Conductivity endpoint for a trace of strong acid in rinse water

An overflow rinse dilutes acid until water's own ions contribute visibly to the conductivity. The conductivity is then a curved function of the acid concentration. This guide derives the curve, its slope and its inverse, which turns a conductivity reading into an acid concentration. At each "Predict" line, cover what follows and answer first.

1. Premises and conventions

The rinse water is uniform and at a fixed temperature. It contains a monoprotic strong acid HA of total concentration c ≥ 0, and no other solute. The following premises hold.

(a) The acid is fully dissociated, and its anion A⁻ takes no part in other reactions. Hence [A⁻] = c.

(b) Water is in dissociation equilibrium, with activity coefficients equal to one. Write h = [H⁺] and w = [OH⁻]. Then h w = Kw, where Kw has the unit of a squared concentration.

(c) The solution is electrically neutral.

(d) Each ion contributes its concentration times a constant molar ionic conductivity (Kohlrausch's law of independent migration). The three positive constants are λH, λOH and λA.

Premise (d) gives the conductivity

κ = λH h + λOH w + λA c.   (1)

"Slope" means dκ/dc at fixed temperature.

2. From acid concentration to hydrogen ions

Predict: is h equal to c, or larger?

The positive charge is carried by H⁺ and the negative charge by OH⁻ and A⁻. Neutrality therefore requires

h = c + w.   (2)

Since w is positive, h is larger than c. Insert w = Kw/h and multiply by h:

h² − c h − Kw = 0.

The product of the two roots is −Kw, which is negative, so one root is positive and the other negative. A concentration must be positive, which selects

h = c/2 + √(c²/4 + Kw).   (3)

At c = 0 this gives h = w = √Kw. The conductivity of pure water is therefore

κ₀ = (λH + λOH) √Kw.   (4)

3. How the ions respond to a little more acid

Predict: if c rises by a small amount dc in pure water, does h rise by dc, by less, or by more?

Differentiate (3):

dh/dc = 1/2 + c / [4 √(c²/4 + Kw)].

Because 4 √(c²/4 + Kw) = 2 √(c² + 4Kw), this can be written as

dh/dc = (1 + u)/2,  with u = c / √(c² + 4Kw).   (5)

Equation (2) gives w = h − c, so

dw/dc = dh/dc − 1 = −(1 − u)/2.   (6)

In pure water u = 0. Then h rises by dc/2 and w falls by dc/2. Half of the added H⁺ stays free, and the other half combines with OH⁻ to form water.

4. The slope of the conductivity

Predict: which sign does the OH⁻ term have in the slope?

Differentiate (1) and insert (5) and (6):

dκ/dc = λH (1 + u)/2 − λOH (1 − u)/2 + λA.

The OH⁻ term is negative for every finite c, since u < 1: adding acid removes hydroxide. Collecting the terms with and without u gives

dκ/dc = (λH − λOH)/2 + λA + u (λH + λOH)/2.   (7)

The two limits follow directly.

Pure water, c → 0: u → 0, and the slope tends to (λH − λOH)/2 + λA.

High concentration, c/√Kw → ∞: u → 1, and the slope tends to λH + λA.

Predict: does the slope move steadily from the first value to the second, or can it overshoot?

Differentiate u by the product rule:

du/dc = (c² + 4Kw)^(−1/2) − c² (c² + 4Kw)^(−3/2) = 4Kw (c² + 4Kw)^(−3/2).

Therefore

d²κ/dc² = 2 Kw (λH + λOH) (c² + 4Kw)^(−3/2) > 0.   (8)

The slope rises strictly with c and cannot overshoot. The concentration that sets the scale of the change is 2√Kw, because u depends on c through the ratio c/(2√Kw).

5. When a reading fixes the concentration

Predict: what must hold for one conductivity reading to belong to one acid concentration?

It is sufficient that κ rises strictly with c. By (8) the slope is smallest at c = 0, so it is positive for all c ≥ 0 if

λOH < λH + 2λA.   (9)

Assume (9) from here on. A limit c* on the acid is then equivalent to a limit κ* = κ(c*) on the conductivity: c ≤ c* holds if and only if κ ≤ κ*.

6. From a reading back to the concentration

Predict: is it easier to solve for c directly, or for h first?

Solving for h first avoids the square root in (3). Put w = Kw/h and c = h − Kw/h into (1):

κ = (λH + λA) h + (λOH − λA) Kw/h.

Multiply by h and rearrange:

(λH + λA) h² − κ h + (λOH − λA) Kw = 0.

For a reading κ ≥ κ₀ the required root is

h = {κ + √[κ² − 4 (λH + λA)(λOH − λA) Kw]} / [2 (λH + λA)],   (10)

and the acid concentration is

c = h − Kw/h.   (11)

The choice of the plus sign needs a reason. Equation (2) gives h ≥ w, and with h w = Kw this means h ≥ √Kw. The product of the two roots is Kw (λOH − λA)/(λH + λA).

If λOH > λA, both roots are positive, and by (9) their product is less than Kw. The smaller root is then below √Kw and is excluded.

If λOH ≤ λA, the product is zero or negative, so the smaller root is not positive and is excluded too.

7. What a straight-line endpoint does

Consider a simpler rule: subtract the pure-water conductivity and divide by the high-concentration slope. It assigns the concentration

c_B = (κ − κ₀)/(λH + λA).

Predict: is c_B too high or too low?

Insert h = c + w into (1):

κ = (λH + λA) c + (λH + λOH) w.   (12)

Subtract (4) and divide by λH + λA:

c_B = c − (√Kw − w)(λH + λOH)/(λH + λA).   (13)

For c > 0, h exceeds w, so w = Kw/h is below √Kw. Hence c_B < c. The rule subtracts a full pure-water background, although the acid has already suppressed part of it. A rinse stopped when c_B reaches a target c* > 0 still contains more acid than c*.

8. Numerical illustration: the end of an overflow rinse

Let the acid concentration near the end of the rinse be c = 1 µmol/L. The water and acid form a model system with these assumed parameters:

Kw = 0.01 (µmol/L)²
λH = 350 S cm²/mol
λOH = 200 S cm²/mol
λA = 75 S cm²/mol

These values satisfy condition (9). Concentrations are converted to mol/cm³ before multiplication by λ, which gives κ in S/cm; the results are then stated in µS/cm.

Predict: is the slope at this concentration closer to its pure-water limit or to its high-concentration limit?

Ions, from (3) and h w = Kw:
h = 1.010 µmol/L
w = 0.00990 µmol/L

Conductivity, from (1) and (4):
κ = 0.4304 µS/cm
κ₀ = 0.0550 µS/cm

Slope, from (7):
pure-water limit: 150.0 S cm²/mol
at the stated c: 419.7 S cm²/mol
high-concentration limit: 425.0 S cm²/mol

The slope is closer to the high-concentration limit. Even so, the straight-line rule of section 7 assigns c_B = 0.883 µmol/L, which is 11.7 % below the true value. The shortfall builds up at lower concentrations, where the slope is smaller than the one the rule uses.

Where does the straight-line rule lose acid? The plot shows κ from (1) and (3) against c, the line κ₀ + (λH + λA) c that the rule assumes, and the reading of 0.4304 µS/cm, with Kw and the three λ fixed at the values above. The two start together at c = 0 and separate mainly at low concentration, where the full curve is flatter, so the line meets the reading at c_B = 0.883 µmol/L and the full curve only at 1 µmol/L.

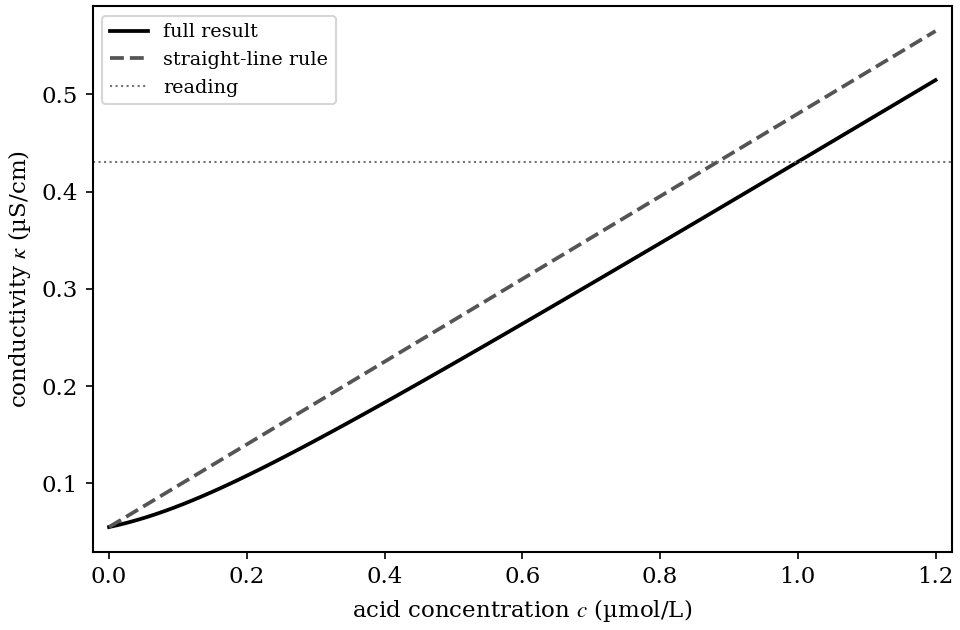

Equations (10) and (11), applied to the same κ, return c = 1.00 µmol/L. For this model acid, the conductivity endpoint that corresponds to 1 µmol/L is therefore κ* = 0.4304 µS/cm.